# Two-particle fractional parentage and two-body matrix elements in a shell $l^n$

## Statement

### Premises and conventions

1. **Shell.** The $n$ electrons, $2\le n\le 4l+2$, share one radial function and one orbital angular momentum $l$. Their states are antisymmetric under every exchange of two electrons. Angular momenta are in units of $\hbar$, and $[x]=2x+1$.

2. **Terms.** The states $|l^n\,\alpha SLM_SM_L\rangle$ are orthonormal, and $\alpha$ distinguishes terms with the same $S$ and $L$. The letter $a=(\alpha SL)$ denotes a term of $l^n$, $b=(\alpha_bS_bL_b)$ a term of $l^{n-1}$, and $p=(\alpha_pS_pL_p)$ a term of $l^{n-2}$. The empty shell has one term, with zero spin and zero orbital angular momentum.

3. **Coupling.** Spins are coupled to spins and orbital momenta to orbital momenta, in the order written. The Clebsch–Gordan coefficients and the relative phases within each multiplet follow the Condon–Shortley convention. The ket $|x,y;SL\rangle$ is the coupled product of the multiplets $x$ and $y$, not antisymmetrized between them. The projections $M_S$, $M_L$ are suppressed.

4. **Pairs.** Two electrons coupled to $S_t=0,1$ and $L_t=0,\dots,2l$ form the pair state $t=(S_tL_t)$. It is called *allowed* if $S_t+L_t$ is even. Step 4 shows that the allowed pair states are the antisymmetric ones; they are taken as the terms of $l^2$ with no further phase.

5. **Interaction.** The operator is $G=\sum_{i<j}g_{ij}$, with the same $g_{ij}=g_{ji}$ for every pair, restricted to the shell. It is a *scalar* in spin space and in orbital space separately: $g_{ij}$ commutes with $\mathbf s_i+\mathbf s_j$ and with $\mathbf l_i+\mathbf l_j$. Its two-electron values are $E(t)=\langle l^2\,t|g_{12}|l^2\,t\rangle$.

The one-particle coefficients of fractional parentage (cfp) $(b|\}a)$ are defined by separating electron $n$:

$$
|l^n a\rangle=\sum_b |l^{n-1}b,\,l_n;SL\rangle\,(b|\}a). \tag{1}
$$

The two-particle cfp $(p,t|\}a)$ are defined by separating electrons $n-1$ and $n$, coupled in this order to the pair state $t$:

$$
|l^n a\rangle=\sum_{p,t}|l^{n-2}p,\,t;SL\rangle\,(p,t|\}a). \tag{2}
$$

The symbols $(a\{|b)$ and $(a\{|p,t)$ denote the complex conjugates. A coefficient is zero when its angular momenta cannot couple to $S$ and $L$.

### Results

**I. Two-particle cfp.** Each is a sum over the terms of $l^{n-1}$ of two one-particle cfp, multiplied by a spin and an orbital $6j$ symbol:

$$
\begin{aligned}
(p,t|\}a)={}&(-1)^{S_p+S+1+L_p+L}\sum_b\sqrt{[S_b][L_b][S_t][L_t]}\\
&\times\begin{Bmatrix}S_p&\tfrac12&S_b\\ \tfrac12&S&S_t\end{Bmatrix}
\begin{Bmatrix}L_p&l&L_b\\ l&L&L_t\end{Bmatrix}(p|\}b)\,(b|\}a).
\end{aligned} \tag{3}
$$

The sum vanishes if $S_t+L_t$ is odd.

**II. Reduction to two electrons.** The matrix of $G$ is diagonal in $S$, $L$, $M_S$, $M_L$ and independent of the projections. For two terms $a$, $a'$ with the same $S$ and $L$,

$$
\langle a|G|a'\rangle=\frac{n(n-1)}{2}\sum_{p,t}(a\{|p,t)\,(p,t|\}a')\,E(t), \tag{4}
$$

where $t$ runs over the allowed pair states.

**III. Recursion in the electron number.** For $n\ge3$,

$$
\langle a|G|a'\rangle=\frac{n}{n-2}\sum_{b,b'}(a\{|b)\,\langle b|G|b'\rangle\,(b'|\}a'). \tag{5}
$$

Here $\langle b|G|b'\rangle$ is the matrix of the same interaction in $l^{n-1}$. The terms $b$ and $b'$ have equal $S_b$ and $L_b$ and may differ in $\alpha_b$.

## Proof

### Step 1. Scalar operators in coupled states

The Wigner–Eckart theorem for rank zero, applied to spin and to orbit, states that an operator commuting with the total spin and the total orbital momentum is diagonal in $S$, $L$, $M_S$, $M_L$, with elements independent of $M_S$ and $M_L$.

Each $g_{ij}$ commutes with $\mathbf s_i+\mathbf s_j$ by premise 5, and with the spins of the other electrons because it does not act on them. It therefore commutes with the total spin, and by the same argument with the total orbital momentum. The theorem then gives the first sentence of result II. For two electrons each combination $S_tL_t$ occurs once, so that

$$
\langle t|g_{12}|t'\rangle=E(t)\,\delta_{tt'}. \tag{6}
$$

Now divide the electrons into two groups, with multiplets $x$ and $y$, and let $Q$ be a scalar acting on the first group. Expand both coupled states of $\langle x,y;SL|Q|x',y';SL\rangle$ in uncoupled products. Orthonormality in the second group forces $y=y'$ with equal projections. The operator $Q$ forces $S_x=S_{x'}$ and $L_x=L_{x'}$ with equal projections, and its element $\langle x|Q|x'\rangle$ comes out of the sum over projections. What remains is a sum of squared Clebsch–Gordan coefficients for spin and another for orbit, each equal to 1. Hence

$$
\langle x,y;SL|Q|x',y';SL\rangle=\langle x|Q|x'\rangle\,\delta_{yy'}. \tag{7}
$$

The same argument holds with the roles of the two groups exchanged.

### Step 2. Separating two electrons one at a time

A state antisymmetric in all $n$ electrons is antisymmetric in the first $n-1$. It thus lies in the product of the space of $l^{n-1}$ with the space of electron $n$. The coupled states $|l^{n-1}b,l_n;SL\rangle$, with all values of $S$, $L$ and their projections, form an orthonormal basis of this product. By Step 1, applied to the unit operator, their overlaps with $|l^na\rangle$ vanish unless the total quantum numbers agree, and do not depend on the projections. This establishes expansion (1).

The parent $b$ has an expansion of the same kind, in which electron $n-1$ is separated. Its coefficients $(p|\}b)$ do not depend on the projections of $b$, so they pass through the Clebsch–Gordan sum that couples $b$ to electron $n$. Substitution in (1) gives

$$
|l^na\rangle=\sum_{b,p}\big|(l^{n-2}p,\,l_{n-1})S_bL_b,\ l_n;SL\big\rangle\,(p|\}b)\,(b|\}a). \tag{8}
$$

### Step 3. Recoupling

In (8) electron $n-1$ is coupled to $p$, whereas in (2) it is coupled to electron $n$. The two orders of coupling are related by the orthogonal transformation that defines the $6j$ symbol:

$$
\begin{aligned}
|(j_1j_2)j_{12},j_3;J\rangle=\sum_{j_{23}}&(-1)^{j_1+j_2+j_3+J}\sqrt{[j_{12}][j_{23}]}\\
&\times\begin{Bmatrix}j_1&j_2&j_{12}\\ j_3&J&j_{23}\end{Bmatrix}|j_1,(j_2j_3)j_{23};J\rangle .
\end{aligned} \tag{9}
$$

No electrons are permuted in this transformation, so no exchange sign arises. Spin and orbit are coupled independently, and (9) is applied once to each.

For the spins, $(j_1,j_2,j_3,J)=(S_p,\tfrac12,\tfrac12,S)$, $j_{12}=S_b$ and $j_{23}=S_t$. The phase is $(-1)^{S_p+S+1}$. Its exponent is an integer, because $n-2$ and $n$ have the same parity.

For the orbital momenta, $(j_1,j_2,j_3,J)=(L_p,l,l,L)$, $j_{12}=L_b$ and $j_{23}=L_t$. The phase is $(-1)^{L_p+L}$, because $2l$ is even.

After both transformations, (8) is a sum over the states $|l^{n-2}p,t;SL\rangle$, which carry no label $b$. They are orthonormal, so the coefficient of each is unique and equals $(p,t|\}a)$. Collecting the contributions of all $b$ to given $p$ and $t$, and taking the two phases outside the sum, gives (3).

### Step 4. Restriction to allowed pairs

Reversing the order of two coupled angular momenta $j_1$, $j_2$ with resultant $J$ multiplies the state by $(-1)^{j_1+j_2-J}$. The exchange $P_{n-1,n}$ of the last two electrons therefore multiplies the pair state $t$ by

$$
(-1)^{1-S_t}(-1)^{2l-L_t}=-(-1)^{S_t+L_t}.
$$

The allowed pair states are thus antisymmetric and the others symmetric. Apply $P_{n-1,n}$ to (2). The left side changes sign, and comparison of coefficients gives

$$
(p,t|\}a)=(-1)^{S_t+L_t}\,(p,t|\}a).
$$

The coefficient is zero for odd $S_t+L_t$, which completes the proof of result I.

The scalar product of two expansions (2) with the same $S$ and $L$ gives the orthonormality relation

$$
\sum_{p,t}(a\{|p,t)\,(p,t|\}a')=\delta_{aa'}. \tag{10}
$$

### Step 5. All pairs contribute equally

For any pair $i<j$ choose a permutation that carries electrons $n-1$ and $n$ into $i$ and $j$. Its unitary operator $P$ satisfies $g_{ij}=P\,g_{n-1,n}P^{\dagger}$. Acting on an antisymmetric state, $P^\dagger$ gives the sign of the permutation. This sign appears once from the bra and once from the ket, so

$$
\langle a|g_{ij}|a'\rangle=\langle a|g_{n-1,n}|a'\rangle .
$$

There are $n(n-1)/2$ pairs, and therefore

$$
\langle a|G|a'\rangle=\frac{n(n-1)}{2}\,\langle a|g_{n-1,n}|a'\rangle. \tag{11}
$$

Insert (2) for the bra and the ket. The operator $g_{n-1,n}$ is a scalar acting on the separated pair, so (7) and (6) give

$$
\langle l^{n-2}p,t;SL|g_{n-1,n}|l^{n-2}p',t';SL\rangle=E(t)\,\delta_{pp'}\delta_{tt'}.
$$

The double expansion collapses to a single sum over $p$ and $t$, and (11) becomes (4). This proves result II.

### Step 6. The recursion

Let $G'=\sum_{i<j\le n-1}g_{ij}$ be the interaction among the first $n-1$ electrons. It contains $(n-1)(n-2)/2$ pairs, and by Step 5 each has the same element between $a$ and $a'$:

$$
\langle a|G'|a'\rangle=\frac{(n-1)(n-2)}{2}\,\langle a|g_{n-1,n}|a'\rangle .
$$

For $n\ge3$ the factor on the right is not zero. Eliminating the single-pair element with (11) gives

$$
\langle a|G|a'\rangle=\frac{n}{n-2}\,\langle a|G'|a'\rangle. \tag{12}
$$

Now insert (1) for the bra and the ket on the right. The operator $G'$ is a scalar acting on the parent, so by (7) its element between $|l^{n-1}b,l_n;SL\rangle$ and $|l^{n-1}b',l_n;SL\rangle$ is $\langle b|G|b'\rangle$. This element vanishes unless $b$ and $b'$ have the same spin and the same orbital momentum. Equation (12) becomes (5), which proves result III.

## Pair weights and sum rules

Equation (4) separates the shell structure from the interaction:

$$
\langle a|G|a'\rangle=\sum_tN_t(a,a')\,E(t),\qquad
N_t(a,a')=\frac{n(n-1)}{2}\sum_p(a\{|p,t)(p,t|\}a'). \tag{13}
$$

Choosing for $g_{ij}$ the projector on the pair term $t$ shows that $N_t(a,a)$ is the mean number of electron pairs in that term. Three further choices give sum rules.

For $g_{ij}=1$, equation (10) gives

$$
\sum_tN_t(a,a')=\frac{n(n-1)}{2}\,\delta_{aa'}. \tag{14}
$$

For $g_{ij}=\mathbf s_i\cdot\mathbf s_j+\tfrac34$, the value $E(t)$ is 1 for triplets and 0 for singlets. Squaring the total spin gives $\sum_{i<j}\mathbf s_i\cdot\mathbf s_j=\tfrac12S(S+1)-\tfrac38n$. Adding $\tfrac34$ for each pair yields

$$
\sum_{t\ \mathrm{triplet}}N_t(a,a')=\left[\tfrac12S(S+1)+\tfrac38n(n-2)\right]\delta_{aa'}. \tag{15}
$$

For $g_{ij}=(\mathbf l_i+\mathbf l_j)^2$, the value is $E(t)=L_t(L_t+1)$. In the sum over pairs each $\mathbf l_i^2$ occurs $n-1$ times and each $2\,\mathbf l_i\cdot\mathbf l_j$ once, so $G=\mathbf L^2+(n-2)\sum_i\mathbf l_i^2$. Hence

$$
\sum_tL_t(L_t+1)\,N_t(a,a')=\left[L(L+1)+n(n-2)\,l(l+1)\right]\delta_{aa'}. \tag{16}
$$

## The coefficients for three electrons

For $n=3$ the parents $b$ are the allowed pair states. Fix $S$, $L$ and their projections, and consider the space spanned by the states $|t,l_3;SL\rangle$ with allowed $t$. The orthogonal projector on antisymmetric states is

$$
\mathcal A=\tfrac13\,(1-P_{13}-P_{23})\cdot\tfrac12\,(1-P_{12}).
$$

It conserves $S$, $L$ and the projections, and its image is antisymmetric in electrons 1 and 2, so it maps this space into itself. On this space $P_{12}=-1$. Since $P_{13}=P_{12}P_{23}P_{12}$, the operators $P_{13}$ and $P_{23}$ have equal matrix elements there, and

$$
\mathcal A_{tt'}=\tfrac13\left(\delta_{tt'}-2\,\langle t,l_3;SL|P_{23}|t',l_3;SL\rangle\right).
$$

The element of $P_{23}$ is a product of a spin factor and an orbital factor. For three equal angular momenta $j$, each factor is an overlap $\langle(12)K,3;J|(13)K',2;J\rangle$, where the numerals label electrons and $K$, $K'$ are integers.

Reversing 1 and 2 in the bra gives the phase $(-1)^{2j-K}$. Moving electron 2 to the front in the ket gives $(-1)^{K'+j-J}$. Equation (9), for the order 2, 1, 3, then supplies $(-1)^{3j+J}$ and a $6j$ symbol. The exponents add to $6j-K+K'$, which has the parity of $2j+K+K'$. Thus

$$
\langle(12)K,3;J|(13)K',2;J\rangle=(-1)^{2j+K+K'}\sqrt{[K][K']}\begin{Bmatrix}j&j&K\\ j&J&K'\end{Bmatrix}.
$$

The phases for $j=\tfrac12$ and $j=l$ multiply to $-1$, because $S_t+L_t$ and $S_{t'}+L_{t'}$ are even. Therefore

$$
\begin{aligned}
\mathcal A_{tt'}&=\tfrac13\,(\delta_{tt'}+2W_{tt'}),\\
W_{tt'}&=\sqrt{[S_t][L_t][S_{t'}][L_{t'}]}
\begin{Bmatrix}\tfrac12&\tfrac12&S_t\\ \tfrac12&S&S_{t'}\end{Bmatrix}
\begin{Bmatrix}l&l&L_t\\ l&L&L_{t'}\end{Bmatrix}.
\end{aligned} \tag{17}
$$

The matrix $W$ is real, and it is symmetric because a $6j$ symbol is unchanged when upper and lower entries are exchanged in two columns. The trace of the projector $\mathcal A$ is the number of terms of $l^3$ with the given $S$ and $L$. The columns of cfp $(t|\}a)$ are orthonormal eigenvectors of $\mathcal A$ with eigenvalue 1, and by (17) they are also eigenvectors of $W$ with eigenvalue 1.

In (3) the term $p$ is now a single electron, with $S_p=\tfrac12$ and $L_p=l$, and $(p|\}b)=1$ by premise 4. The sum over $b$ is the product of $W$ with a column of cfp, which reproduces that column:

$$
(p,t|\}a)=(-1)^{S+3/2+l+L}\,(t|\}a). \tag{18}
$$

The phase cancels between bra and ket in (4). The prefactors $n(n-1)/2$ and $n/(n-2)$ coincide for three electrons, so (4) and (5) lead to the same expression,

$$
\langle a|G|a'\rangle=3\sum_t(a\{|t)\,E(t)\,(t|\}a'). \tag{19}
$$

## Illustration: the two $^2D$ terms of a $d^3$ ion

The ion is modelled by three electrons in a single $d$ shell with Coulomb repulsion. The energy of the core and the one-electron energies are taken as a common constant and omitted. The allowed pair states, in the order used below, are $^1S$, $^3P$, $^1D$, $^3F$, $^1G$.

### Parentage

With $l=2$, $S=\tfrac12$ and $L=2$, evaluation of the $6j$ symbols in (17) gives

$$
\mathcal A=\frac1{210}\begin{pmatrix}
56&-42&-14\sqrt5&-14\sqrt{21}&-42\\
-42&105&-21\sqrt5&0&84\\
-14\sqrt5&-21\sqrt5&85&8\sqrt{105}&-12\sqrt5\\
-14\sqrt{21}&0&8\sqrt{105}&105&3\sqrt{21}\\
-42&84&-12\sqrt5&3\sqrt{21}&69
\end{pmatrix}.
$$

The trace is 2, so there are two $^2D$ terms. Define $a_1$ as the antisymmetrized and normalized state built on the $^1S$ pair. Its column of cfp, $u$, is the normalized first column of $\mathcal A$.

The remainder $\mathcal A-uu^{\mathsf T}$ is a projector of rank one. Its second column, normalized and reversed in sign, is taken as the column $v$ of the orthogonal term $a_2$:

$$
\begin{aligned}
u&=\frac{1}{\sqrt{60}}\,\big(4,\,-3,\,-\sqrt5,\,-\sqrt{21},\,-3\big)^{\mathsf T},\\
v&=\frac{1}{\sqrt{140}}\,\big(0,\,-7,\,3\sqrt5,\,\sqrt{21},\,-5\big)^{\mathsf T}.
\end{aligned} \tag{20}
$$

The phase in (18) is $+1$ for these terms, so $u$ and $v$ are also their two-particle cfp.

### Pair energies

The multipole expansion of the Coulomb repulsion is

$$
g_{12}=\frac{e^2}{4\pi\varepsilon_0}\sum_k\frac{r_<^k}{r_>^{k+1}}\;\mathbf C^{(k)}(1)\cdot\mathbf C^{(k)}(2),
$$

where $C^{(k)}_q=\sqrt{4\pi/[k]}\,Y_{kq}$, and $r_<$, $r_>$ are the smaller and the larger of the two radii. The Slater integral $F^k$ is the average of $e^2r_<^k/(4\pi\varepsilon_0r_>^{k+1})$ over the radial densities of the two electrons. The theorem for a scalar product of tensor operators acting on two coupled parts gives

$$
E(t)=(-1)^{L_t}\,[l]^2\sum_k\begin{pmatrix}l&k&l\\0&0&0\end{pmatrix}^2
\begin{Bmatrix}l&l&L_t\\ l&l&k\end{Bmatrix}F^k. \tag{21}
$$

Here $[l]^2$ times the squared $3j$ symbol is the squared reduced element of $\mathbf C^{(k)}$, which for $l=2$ is nonzero at $k=0,2,4$. The Racah parameters $A$, $B$, $C$ are defined by

$$
F^0=A+\tfrac75C,\qquad F^2=49B+7C,\qquad F^4=\tfrac{63}{5}C .
$$

The table lists the energies (21) and the pair weights (13), which are $3u_t^2$, $3v_t^2$ and $3u_tv_t$.

| $t$ | $E(t)$ | $N_t(a_1,a_1)$ | $N_t(a_2,a_2)$ | $N_t(a_1,a_2)$ |
|---|---|---|---|---|
| $^1S$ | $A+14B+7C$ | 0.800 | 0 | 0 |
| $^3P$ | $A+7B$ | 0.450 | 1.050 | 0.687 |
| $^1D$ | $A-3B+2C$ | 0.250 | 0.964 | -0.491 |
| $^3F$ | $A-8B$ | 1.050 | 0.450 | -0.687 |
| $^1G$ | $A+4B+2C$ | 0.450 | 0.536 | 0.491 |

For either diagonal column the sums (14), (15) and (16) are 3, 1.5 and 24. For the off-diagonal column all three are zero.

### The matrix and its eigenvalues

Write $G_{\mu\nu}=\langle a_\mu|G|a_\nu\rangle$. Inserting (20) in (19) gives

$$
\begin{aligned}
G_{11}&=\tfrac1{20}\left[16E(^1S)+9E(^3P)+5E(^1D)+21E(^3F)+9E(^1G)\right],\\
G_{22}&=\tfrac3{140}\left[49E(^3P)+45E(^1D)+21E(^3F)+25E(^1G)\right],\\
G_{12}&=\tfrac{3}{20\sqrt{21}}\left[21E(^3P)-15E(^1D)-21E(^3F)+15E(^1G)\right].
\end{aligned}
$$

With the pair energies of the table,

$$
G=\begin{pmatrix} 3A+7B+7C&3\sqrt{21}\,B\\ 3\sqrt{21}\,B& 3A+3B+3C\end{pmatrix}. \tag{22}
$$

The absence of $A$ and $C$ from $G_{12}$ follows from the sum rules. The parameter $A$ is common to all pairs and drops out by (14). The coefficient of $C$ is 2 for every singlet, with an additional 5 for $^1S$. The part common to the singlets drops out by (14) and (15), and the additional part drops out because $a_2$ has no $^1S$ parent.

Half the difference of the diagonal elements is $2(B+C)$. The roots of the secular equation are therefore

$$
E_\pm= 3A+5B+5C\pm\sqrt{4(B+C)^2+189B^2}. \tag{23}
$$

For positive $B$ and $C$ the eigenstates are

$$
|+\rangle=\cos\theta\,|a_1\rangle+\sin\theta\,|a_2\rangle,\qquad
|-\rangle=-\sin\theta\,|a_1\rangle+\cos\theta\,|a_2\rangle,
$$

with $0<\theta<\pi/4$ and

$$
\tan2\theta=\frac{2G_{12}}{G_{11}-G_{22}}=\frac{3\sqrt{21}\,B}{2(B+C)}.
$$

### Numbers

Take the assumed model parameters $B$ = 0.12 eV and $C$ = 0.45 eV, and omit the common shift proportional to $A$. The following values are those of this model. The matrix (22) has the diagonal elements 3.99 eV and 1.71 eV and the off-diagonal element 1.65 eV.

By (23) the two $^2D$ terms lie at 0.84 eV and 4.86 eV. The off-diagonal element widens their separation from the diagonal difference of 2.28 eV to 4.01 eV. The mixing angle is $\theta$ = 27.7°, so the lower term consists of 78.4 % of $a_2$ and 21.6 % of $a_1$, the state built on the $^1S$ pair.

Compared with the diagonal elements $G_{11}$ and $G_{22}$, the energies $E_+$ and $E_-$ of (23) are pushed apart by equal amounts, as the plot against $B$ at fixed $C$ = 0.45 eV shows. At $B=0$ the off-diagonal element vanishes, and $a_1$ and $a_2$ are eigenstates at $7C$ and $3C$ above the common shift. As $B$ grows the mixing increases, so that $E_-$ passes through a maximum and then falls, although both diagonal elements rise.

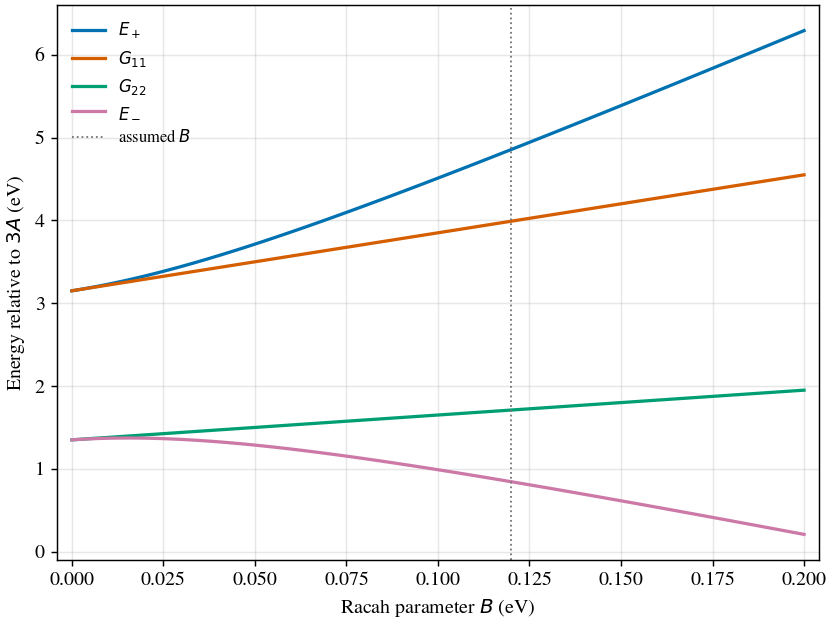

